# Grouped vias with spares: limits and scaling

**Lecturer:** Divide $M$ signals into $G=M/m$ groups of $m$, each with $r$ spares, so that a group has $n=m+r$ vias. Any $m$ working vias can carry its signals. Vias, spares included, fail independently with probability $p$; the switches are perfect; the stack fails if any group does. A group fails when at least $r+1$ of its vias fail:

$$q=\sum_{k=r+1}^{n}\binom{n}{k}p^k(1-p)^{n-k},\qquad F=1-(1-q)^G .$$

As $p\to0$ with $M,m,r$ fixed, the leading terms are

$$q_0=\binom{m+r}{r+1}p^{r+1},\qquad F_0=\frac{M}{m}\binom{m+r}{r+1}p^{r+1}.$$

## Small $p$

**Student:** Then the first correction is obvious. Exactly $r+1$ failures leave $m-1$ working vias, which gives a factor $(1-p)^{m-1}\approx1-(m-1)p$.

**Lecturer:** That omits $r+2$ failures, which contribute at the same order. Differentiate the sum for $q$. Neighbouring terms cancel, leaving

$$\frac{dq}{dp}=\frac{n!}{r!\,(m-1)!}\,p^r(1-p)^{m-1}.$$

Integrating from $q(0)=0$ and expanding the last factor gives

$$q=q_0\left[1-a p+\dots\right],\qquad a=\frac{(m-1)(r+1)}{r+2}.$$

**Student:** And the stack merely multiplies by $G$?

**Lecturer:** To leading order. The binomial expansion $F=Gq-\tfrac12G(G-1)q^2+\dots$ adds a second correction:

$$F=F_0\left[1-ap-\tfrac12(G-1)q_0+\dots\right].$$

For $r=0$ the two corrections add up to $-(M-1)p/2$, as they must for $F=1-(1-p)^M$.

**Student:** Could $F_0$ be too optimistic?

**Lecturer:** No. The integrand's factor $(1-t)^{m-1}$ is at most 1, so $q\le q_0$. The union bound gives $F\le Gq$. Hence $F\le F_0$ for every $p$.

## Dimensional analysis

**Student:** All four parameters are pure numbers. Dimensional analysis has nothing to say.

**Lecturer:** It has something to say once $p$ has a physical model. Let defects have areal density $D$ and Poisson statistics, and let each via fail if a defect lands in its critical area $A$, with these areas disjoint. Then $p=1-e^{-DA}$ depends on the dimensionless product $DA$, and

$$F_0=G\binom{m+r}{r+1}(DA)^{r+1}\left[1-\tfrac12(r+1)DA+\dots\right].$$

At fixed $D$ and small $DA$, scaling the lateral lengths of $A$ by $s$ multiplies the leading term by $s^{2(r+1)}$. With one spare, halving those lengths divides it by 16.

## The other regimes

**Student:** What if nearly every via fails?

**Lecturer:** Put $w=1-p\to0$. Survival of a group needs at least $m$ working vias, so it is the same kind of tail sum with $p\to w$, $r\to m-1$ and $m\to r+1$. Raising it to the power $G$ gives

$$1-F=\binom{m+r}{m}^{G}w^M\left[1-\frac{Mr}{m+1}w+\dots\right].$$

**Student:** Now vary $M$.

**Lecturer:** The smallest stack has $M=m$, and there $F=q$. For many groups, use $\ln(1-q)=-q-q^2/2-\dots$. When $Gq^2$ is small,

$$1-F=e^{-Gq}\left[1-\tfrac12Gq^2+\dots\right],$$

so survival decays exponentially in $M$ at fixed $m$, $r$ and $p$.

**Student:** Larger groups share their spares more widely. Surely that helps.

**Lecturer:** Not at fixed $r$. Cancel the factor $m$:

$$F_0=Mp^{r+1}\frac{(m+1)\cdots(m+r)}{(r+1)!}.$$

At $m=1$ this is $Mp^{r+1}$. For large $m$, with $p$ small enough that $F_0$ still applies, the fraction becomes $\frac{m^r}{(r+1)!}\left[1+\frac{r(r+1)}{2m}+\dots\right]$. If instead $m\to\infty$ at fixed $0<p<1$, group survival is dominated by exactly $r$ failures. The term with $r-1$ failures supplies the correction:

$$1-q=\binom{m+r}{r}p^r(1-p)^m\left[1+\frac{r}{m+1}\frac{1-p}{p}+\dots\right].$$

**Student:** And many spares? Then your formula should become perfect.

**Lecturer:** It doesn't. At fixed $m$ and $0<p<1$, the ratio of the terms with $r+2$ and $r+1$ failures gives

$$q=q_0(1-p)^{m-1}\left[1+\frac{m-1}{r+2}\frac{p}{1-p}+\dots\right]\quad(r\to\infty).$$

Your factor $(1-p)^{m-1}$ is therefore the correct limit here. At the other end, $r=0$ gives $F=Mp[1-(M-1)p/2+\dots]$. Each further spare multiplies $F_0$ by $(m+r+1)p/(r+2)$, which is a reduction when $p<(r+2)/(m+r+1)$.

## Crossovers

**Student:** Where does "small" end?

**Lecturer:** Define the crossover by $F=1/2$, treating $M$ and $m$ as continuous where needed. It requires $q=1-2^{-1/G}$, which is $\ln2/G$ to leading order for large $G$. For $r\ge1$, inverting the small-$p$ series gives

$$p_{1/2}=p_*\left[1+\frac{m-1}{r+2}p_*+\dots\right],\qquad p_*=\left[\frac{m\ln2}{M\binom{m+r}{r+1}}\right]^{1/(r+1)}.$$

At fixed $p$, the crossover in stack size is

$$M_{1/2}=\frac{m\ln2}{-\ln(1-q)}.$$

For one spare, setting $F_0=\ln2$ gives the leading estimate $m_{1/2}\approx2\ln2/(Mp^2)-1$. The two corrections to $F_0$ have their own crossover: they are equal at $G=1+2ap/q_0$.

## Numbers for an example

**Student:** Take $p=$ 0.001, groups of 8 and one spare. Show me.

**Lecturer:** One group has $q_0=$ 3.60 × 10⁻⁵, and the correction $ap$ is 0.467%. For the stack I need a size, so take an assumed $M=$ 8000 signals. Then, with $m$ and $p$ held fixed:

| Spares per group | $F_0$ | $F$ from the full sum |
|---|---:|---:|
| 0 | 8 | 0.99967 |
| 1 | 0.0360 | 0.0352 |
| 2 | 1.20 × 10⁻⁴ | 1.19 × 10⁻⁴ |

**Student:** The first $F_0$ exceeds 1. That is no probability.

**Lecturer:** It is a valid upper bound, but outside the small-$F_0$ regime. The crossover in $r$ lies between zero spares and one. With one spare, the corrections to $F_0$ are 0.467% from within the groups and 1.80% from their number. They would be equal at $M=$ 2080, so this model stack lies on the side where the number of groups matters more.

How small must $p$ be for $F_0$ to be a good estimate of $F$? The plot shows both against $p$ for zero, one and two spares per group, with $m=$ 8 and $M=$ 8000 held fixed. Each pair agrees at small $p$ and separates around the crossover $F=1/2$, where $F$ levels off towards 1 while $F_0$ keeps rising; each added spare moves this crossover to larger $p$.

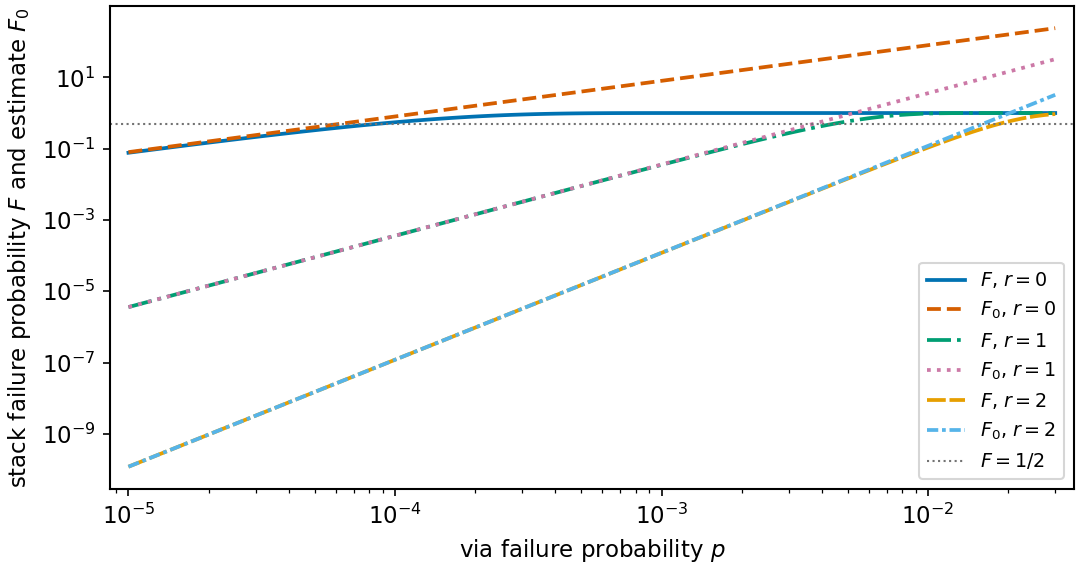

The other crossovers, varying one parameter at a time, are:

- $p_{1/2}=$ 0.00443, from the full equation.
- $M_{1/2}=$ 1.55 × 10⁵ signals.
- $m_{1/2}=$ 194 from the full equation, against 172 from the leading estimate.

**Student:** So small groups win after all?

**Lecturer:** At fixed $r$, yes, by the leading formula. At fixed total via count, compare groups of 8 with one spare against groups of 16 with two. Both use $9M/8$ vias. The larger groups have $F_0=$ 4.08 × 10⁻⁴, and since $F\le F_0$, their failure probability is below the 0.0352 of the smaller ones. Sharing two spares lets either half of the larger group use both; splitting them forbids that.